E95 AND FWHM OF MODEL SOURCE SPECTRA

A source spectrum is often summarised by its full width at half maximum (FWHM), w. The width that holds a stated share of the energy depends on w and also on the shape of the line. This section derives that width for a Lorentzian and for a Gaussian line, and then carries both shapes through a projection lens whose focus depends on wavelength.

1. Premises and definitions

Let λ₀ be the centre wavelength and u = λ − λ₀. The spectral density S(u) is the fraction of the exposure energy per unit wavelength, taken after any filter, so that

∫ S(u) du = 1, integrated from −∞ to ∞.   (1)

Both model densities are defined on the whole line. They are continuous, positive, even in u and strictly decreasing in |u|. The FWHM is fixed by

S(±w/2) = S(0)/2.   (2)

For a fraction f with 0 < f < 1, the enclosed-energy width E(f) is the full width of the centred interval that holds the fraction f:

∫ S(u) du = f, integrated from −E/2 to E/2.   (3)

The left side of (3) is continuous in E. It rises strictly from 0 at E = 0 towards 1 as E → ∞, because S is positive and normalised. Equation (3) therefore has one solution for each f. The symbol E95 denotes E(f) at f = 0.95.

The centred interval is also the shortest one that holds the fraction f. To see this, move an interval of fixed width E so that its centre lies at u = a, and call its energy G(a). Then

dG/da = S(a + E/2) − S(a − E/2).

For a > 0 the point a + E/2 lies farther from the origin than a − E/2, so dG/da < 0. By symmetry dG/da > 0 for a < 0. The energy is thus largest at a = 0, and an interval centred elsewhere must be wider to hold the same fraction.

2. Lorentzian line

Start from S(u) = A/(u² + b²) with b > 0. The peak value is A/b², and the density falls to half of it at u² = b². Condition (2) gives b = w/2. The integral of 1/(u² + b²) over the whole line is π/b, so (1) gives A = b/π = w/(2π). Hence

S_L(u) = (w/2π) / (u² + w²/4).   (4)

An antiderivative of 1/(u² + b²) is (1/b) arctan(u/b). The energy in the centred interval is therefore

∫ S_L du = (b/π)(2/b) arctan(E/(2b)) = (2/π) arctan(E/w),   (5)

where the integral runs from −E/2 to E/2 and 2b = w was used. Setting (5) equal to f gives arctan(E/w) = πf/2. This angle lies between 0 and π/2, where the tangent inverts the arctangent, so

E_L(f) = w tan(πf/2).   (6)

At f = 0.95 the angle is 0.475 π and

E95 = w tan(0.475 π) = 12.7 w   (Lorentzian).

3. Gaussian line

Start from S(u) = B exp(−βu²) with β > 0. Condition (2) requires exp(−βw²/4) = 1/2, so β = 4 ln 2/w². The integral of exp(−βu²) over the whole line is √(π/β), so (1) gives B = √(β/π). Hence

S_G(u) = (2/w) √(ln 2/π) exp(−4 ln 2 · u²/w²).   (7)

Substitute v = √β u = 2√(ln 2) u/w. The upper limit u = E/2 becomes v = √(ln 2) E/w, and B du = dv/√π. Since the integrand is even,

∫ S_G du = (2/√π) ∫ exp(−v²) dv = erf(√(ln 2) E/w),   (8)

where the first integral runs from −E/2 to E/2 and the second from 0 to √(ln 2) E/w. The error function is strictly increasing and has an inverse, written erf⁻¹. Setting (8) equal to f gives

E_G(f) = w erf⁻¹(f)/√(ln 2).   (9)

At f = 0.95 the inverse error function is 1.39, and

E95 = 1.66 w   (Gaussian).

For equal FWHM, the Lorentzian E95 exceeds the Gaussian E95 by the factor 7.63.

How wide must the centred interval be, in units of w, to hold a given fraction of the energy? The enclosed fractions (5) and (8) are plotted against E/w, with a horizontal line at f = 0.95. The Gaussian curve reaches this line at E/w = 1.66, while the Lorentzian curve flattens early and reaches it only at E/w = 12.7.

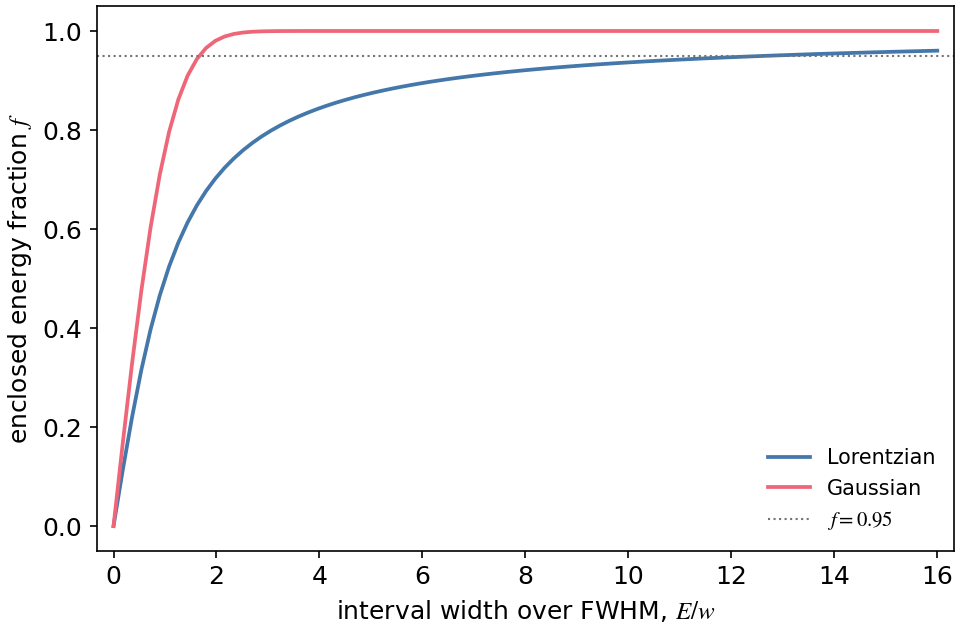

4. Origin of the difference

The energy outside the interval shows where the factor comes from. For the Lorentzian, (5) and the identity arctan x + arctan(1/x) = π/2 for x > 0 give

1 − f = (2/π) arctan(w/E).

As E/w → ∞ this approaches (2/π)(w/E), so the outside energy falls as the first power of 1/E.

For the Gaussian the outside energy is 1 − erf(x) with x = √(ln 2) E/w. Writing v = x + t with t ≥ 0,

1 − erf(x) = (2/√π) ∫ exp(−x² − 2xt − t²) dt ≤ exp(−x²) (2/√π) ∫ exp(−t²) dt = exp(−x²),

with both integrals taken from 0 to ∞. The outside energy is thus at most exp(−ln 2 · E²/w²) = 2^(−E²/w²). The FWHM gives only the separation of the half-maximum points, while E95 also depends on how quickly the wings fall.

5. Transfer to focus

Let the best-focus position vary linearly with wavelength,

z_f(λ) = z₀ + C(λ − λ₀),   (10)

with constant C ≠ 0, and place the wafer at z₀. Equation (10) maps an interval of wavelengths of width E onto an interval of focus positions of length |C|E. The energy distribution over focus therefore has FWHM |C|w and a 95-percent width |C|E95. A Lorentzian and a Gaussian line with the same w share the first of these widths and differ in the second.

The effect on an image follows from a grating of image-side pitch p > λ₀, under these premises:

• Illumination is coherent and at normal incidence, the field is scalar, and the image medium has refractive index 1.
• Only the orders 0 and ±1 reach the image, with real amplitudes a₀ > 0 and a₁ > 0, the latter equal for both first orders.
• Focus is the only aberration.
• The amplitudes, and the phase rate κ defined below, keep their values at λ₀ across the spectrum.
• The resist responds equally to all wavelengths, and the exposure adds the intensities of different wavelengths.

At a distance ζ from the focus of one wavelength, with time factor exp(−iωt), the field is

U = a₀ exp(ikζ) + 2a₁ cos(2πx/p) exp(ik_z ζ),

where k = 2π/λ₀ and k_z = √(k² − (2π/p)²). Multiplying by the complex conjugate gives

|U|² = a₀² + 4a₀a₁ cos(2πx/p) cos(κζ) + 4a₁² cos²(2πx/p),   (11)

κ = k − k_z = (2π/λ₀)[1 − √(1 − λ₀²/p²)].   (12)

The last term of (11) contains a constant and a second harmonic. The component at pitch p is therefore the middle term, and defocus multiplies it by cos(κζ). At the wafer ζ = −Cu. Since the cosine is even, the spectrum multiplies the in-focus component by

M = ∫ S(u) cos(qu) du, with q = κ|C|,   (13)

integrated over the whole line.

Lorentzian. Take the real part of the integral of (b/π) exp(iqs)/(s² + b²), with b = w/2, and close the path by a semicircle of radius ρ > b in the upper half-plane. There |exp(iqs)| ≤ 1, so the arc contributes at most (b/π)πρ/(ρ² − b²), which tends to 0 as ρ → ∞. The enclosed pole s = ib has residue (b/π) exp(−qb)/(2ib). Multiplication by 2πi gives

M_L = exp(−qw/2).   (14)

Gaussian. Differentiating (7) gives u S_G = −(w²/(8 ln 2)) dS_G/du. Differentiate (13) with respect to q, insert this relation and integrate by parts. The boundary terms vanish because S_G → 0, and

dM/dq = −∫ u S_G sin(qu) du = (w²/(8 ln 2)) ∫ (dS_G/du) sin(qu) du = −(w²/(8 ln 2)) q M.

With M = 1 at q = 0 the solution is

M_G = exp(−q²w²/(16 ln 2)).   (15)

Define g = qw = κ|C|w. Both results depend on g, but in different ways. Comparing the exponents, M_L < M_G for 0 < g < 8 ln 2, the two are equal to 1/16 at g = 8 ln 2, and M_L > M_G beyond it. Equal FWHM therefore does not fix the chromatic loss of modulation. The reversal at large g shows that E95 alone does not rank that loss either: there the line with the larger E95 keeps more of the modulation. The full integral (13) contains the required information about the line shape.

6. Illustration: a filtered mercury i-line model

Let the filtered line have w = 3 nm and an assumed centre wavelength λ₀ = 365 nm. The two candidate shapes give

Lorentzian: E95 = 38.1 nm
Gaussian: E95 = 4.99 nm

By (5), the interval that holds 95 percent of the Gaussian energy holds 65.6 percent of the Lorentzian energy. The Lorentzian model also assigns the fraction (1/π) arctan(w/(2λ₀)) = 0.00131 of its energy to λ < 0, a consequence of defining it on the whole line.

Now assume a focal dispersion C of 200 nm of focus per nm of wavelength and an image-side pitch p = 1000 nm. The focus distribution has a FWHM of 600 nm for both shapes. Its 95-percent width is 7.62 µm for the Lorentzian and 0.999 µm for the Gaussian. Equation (12) gives κ = 1.19 rad/µm, and so g = 0.713. The component at pitch p is then multiplied by

M_L = 0.700 and M_G = 0.955.

The model lens, the grating and the FWHM are the same in both cases, so the difference between these two factors comes from the line shape.